# Sidewall velocity and diffusion constant from the density map of a circular AlGaN micro-LED

## Statement

**Model.** An AlGaN ultraviolet micro-LED is treated as a disk of radius $R$. Light generates electron–hole pairs in it at the uniform rate $G$ per volume, at open circuit and in the steady state. The excess pair density $n(r)$ depends on the distance $r$ from the axis alone. Pairs diffuse with constant $D$, are lost in the interior at the rate $n/\tau$, and are lost at the sidewall with velocity $S$, defined by the outward flux

$$-D\,n'(R)=S\,n(R).$$

Let $L=\sqrt{D\tau}$ and $x=R/L$, and let $I_0,I_1$ be modified Bessel functions. The density averaged over the disk area is

$$\bar n=G\tau\left\{1-\frac2x\,\frac{S\,I_1(x)}{S\,I_0(x)+(D/L)\,I_1(x)}\right\}.$$

**Inversion.** Let $m=\bar n/(G\tau)$ and $e=n(R)/(G\tau)$ be the mean and edge densities relative to a film without sidewalls. If $0<e<m<1$ and $\tau$ is known, then

$$S=\frac{R\,(1-m)}{2\tau e},\qquad \frac{2I_1(x)}{x\,I_0(x)}=\frac{1-m}{1-e},\qquad L=\frac Rx,\qquad D=\frac{L^2}{\tau}.$$

The second equation has exactly one positive root $x$.

**Errors.** With $\rho=I_1(x)/I_0(x)$ and $\kappa=2-x(1/\rho-\rho)>0$, small errors in the data give, to first order,

$$\frac{\delta S}{S}=-\frac{\delta m}{1-m}-\frac{\delta e}{e}-\frac{\delta\tau}{\tau},$$

$$\frac{\delta D}{D}=\frac2\kappa\left(\frac{\delta e}{1-e}-\frac{\delta m}{1-m}\right)-\frac{\delta\tau}{\tau}.$$

## Problem and data

Find $S$, $L$ and $D$ for a disk of diameter 20 µm from the readings below. They are made for the exercise and rounded as data are; the standard errors include the rounding.

| Reading | Value | Standard error |
|---|---|---|
| Mean luminescence of the disk, relative to the film: $m$ | 0.811 | 0.004 |
| Luminescence extrapolated to the sidewall, relative to the film: $e$ | 0.472 | 0.010 |
| Decay time of the film: $\tau$ | 20.0 ns | 0.5 ns |

The premises of the reading are:

- Luminescence is proportional to $n$, with the same factor everywhere in the disk and in the film.
- Disk and film have the same $G$ and $\tau$.
- The errors of the three readings are independent, and $R$ carries no error.

In the uniformly excited film, $n=G\tau$ in the steady state. After the light is switched off, $n$ falls as $e^{-t/\tau}$, where this $e$ is the base of natural logarithms. The film thus supplies both the reference level and $\tau$.

## Inferred parameters

The ratio $(1-m)/(1-e)$ is 0.358, which gives $x=$ 4.99 and $\kappa=$ 0.870. Hence:

| Parameter | Value | Standard error |
|---|---|---|
| $S$ | 1.00 × 10⁴ cm/s | 390 cm/s |
| $L$ | 2.00 µm | 0.065 µm |
| $D$ | 2.01 cm²/s | 0.14 cm²/s |

Raising one reading by its standard error changes the results by these percentages:

| Reading raised | Change of $S$ (%) | Change of $D$ (%) |
|---|---|---|
| $m$ | −2.1 | −4.9 |
| $e$ | −2.1 | +4.4 |
| $\tau$ | −2.5 | −2.5 |

The squares of each column add to the squared relative error. The products across each row add to the covariance of the relative errors of $S$ and $D$; their correlation coefficient is 0.27. The decay time contributes the largest part of the error of $S$, and the mean luminescence the largest part of the error of $D$.

The relative pair density $n/(G\tau)$ is plotted against $r$ for the disk of diameter 20 µm, with $\tau=$ 20.0 ns and the inferred $S=$ 1.00 × 10⁴ cm/s and $D=$ 2.01 cm²/s held fixed. It falls from 0.98 on the axis to $e$ at the sidewall, and more than half of this fall lies within one diffusion length $L$ of the sidewall.

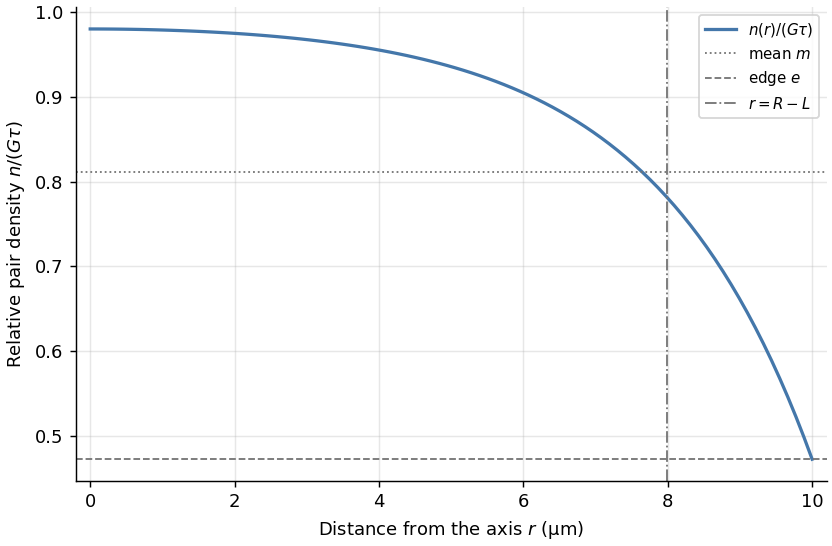

## Proof

**Density.** The steady state obeys

$$D\left(n''+\frac{n'}r\right)-\frac n\tau+G=0 .$$

The solution finite at $r=0$ is $n=G\tau[1-A\,I_0(r/L)]$. Since $I_0'=I_1$, the sidewall condition reads

$$\frac DL A\,I_1(x)=S\,[1-A\,I_0(x)],\qquad A=\frac{S}{S\,I_0(x)+(D/L)\,I_1(x)} .$$

From $\frac{d}{dr}[rL\,I_1(r/L)]=r\,I_0(r/L)$, the area mean of $I_0(r/L)$ is

$$\frac2{R^2}\int_0^R r\,I_0(r/L)\,dr=\frac{2I_1(x)}{x}.$$

Inserting it in $n$ gives the stated $\bar n$.

**Sidewall velocity.** Integrating the steady-state equation over the disk and dividing by its area $\pi R^2$ gives the pair balance

$$G=\frac{\bar n}{\tau}+\frac2R\,S\,n(R).$$

Division by $G$ yields $1=m+(2/R)\,S\tau e$, which is the formula for $S$.

**Diffusion length.** The solution gives $1-m=A\cdot2I_1(x)/x$ and $1-e=A\,I_0(x)$. Their quotient removes $A$ and leaves

$$f(x)=\frac{2I_1(x)}{x\,I_0(x)}=\frac{1-m}{1-e}.$$

To show that the root is unique, write the area mean with $u=r/R$:

$$f(x)=2\int_0^1 u\,\frac{I_0(xu)}{I_0(x)}\,du .$$

The logarithmic derivative of $I_0(xu)/I_0(x)$ with respect to $x$ is $[g(xu)-g(x)]/x$, where $g(y)=y\,I_1(y)/I_0(y)$. From $I_1'=I_0-I_1/y$,

$$g'(y)=y\left[1-\frac{I_1(y)^2}{I_0(y)^2}\right]>0,$$

because $0<I_1<I_0$ for $y>0$. The integrand therefore falls with $x$ for $0<u<1$, and so does $f$. Moreover $f\to1$ as $x\to0$, and $f<2/x\to0$ as $x\to\infty$. Each value between 0 and 1 is taken once. The condition $e<m<1$ places the measured ratio in this interval.

**Errors.** Differentiating $\ln S=\ln R+\ln(1-m)-\ln(2\tau)-\ln e$ gives the first error formula. For the second, $\rho'=1-\rho/x-\rho^2$ leads to

$$\frac{d\ln f}{d\ln x}=\frac{x\rho'}{\rho}-1=x\left(\frac1\rho-\rho\right)-2=-\kappa .$$

Since $f$ falls strictly, $\kappa>0$. With $L=R/x$,

$$\frac{\delta L}{L}=\frac1\kappa\frac{\delta f}{f}=\frac1\kappa\left(\frac{\delta e}{1-e}-\frac{\delta m}{1-m}\right),$$

and $\delta D/D=2\,\delta L/L-\delta\tau/\tau$. For independent readings the squared contributions add.

## Limit of slow sidewalls and small disks

The pair balance divided by $\bar n$ gives the rate that the sidewall adds to $1/\tau$:

$$\frac G{\bar n}-\frac1\tau=\frac2R\,S\,\frac em,\qquad \frac em=\left[1+\frac{SL}{D}\,\frac{1-f(x)}{\rho(x)}\right]^{-1}.$$

The second relation follows from $e=\rho/(\rho+SL/D)$ and $1-m=f\,(1-e)$. For small $x$, $1-f\simeq x^2/8$ and $\rho\simeq x/2$. Thus, for $R\ll L$,

$$\frac G{\bar n}-\frac1\tau\simeq\frac2R\,\frac{S}{1+SR/(4D)} .$$

If also $SR\ll4D$, the added rate becomes $(2/R)\,S$.

For the present disk $e/m$ is 0.582. Setting the added rate equal to $(2/R)\,S$ would give a sidewall velocity of 5830 cm/s, which is too low by this factor: the density at the sidewall lies below the mean.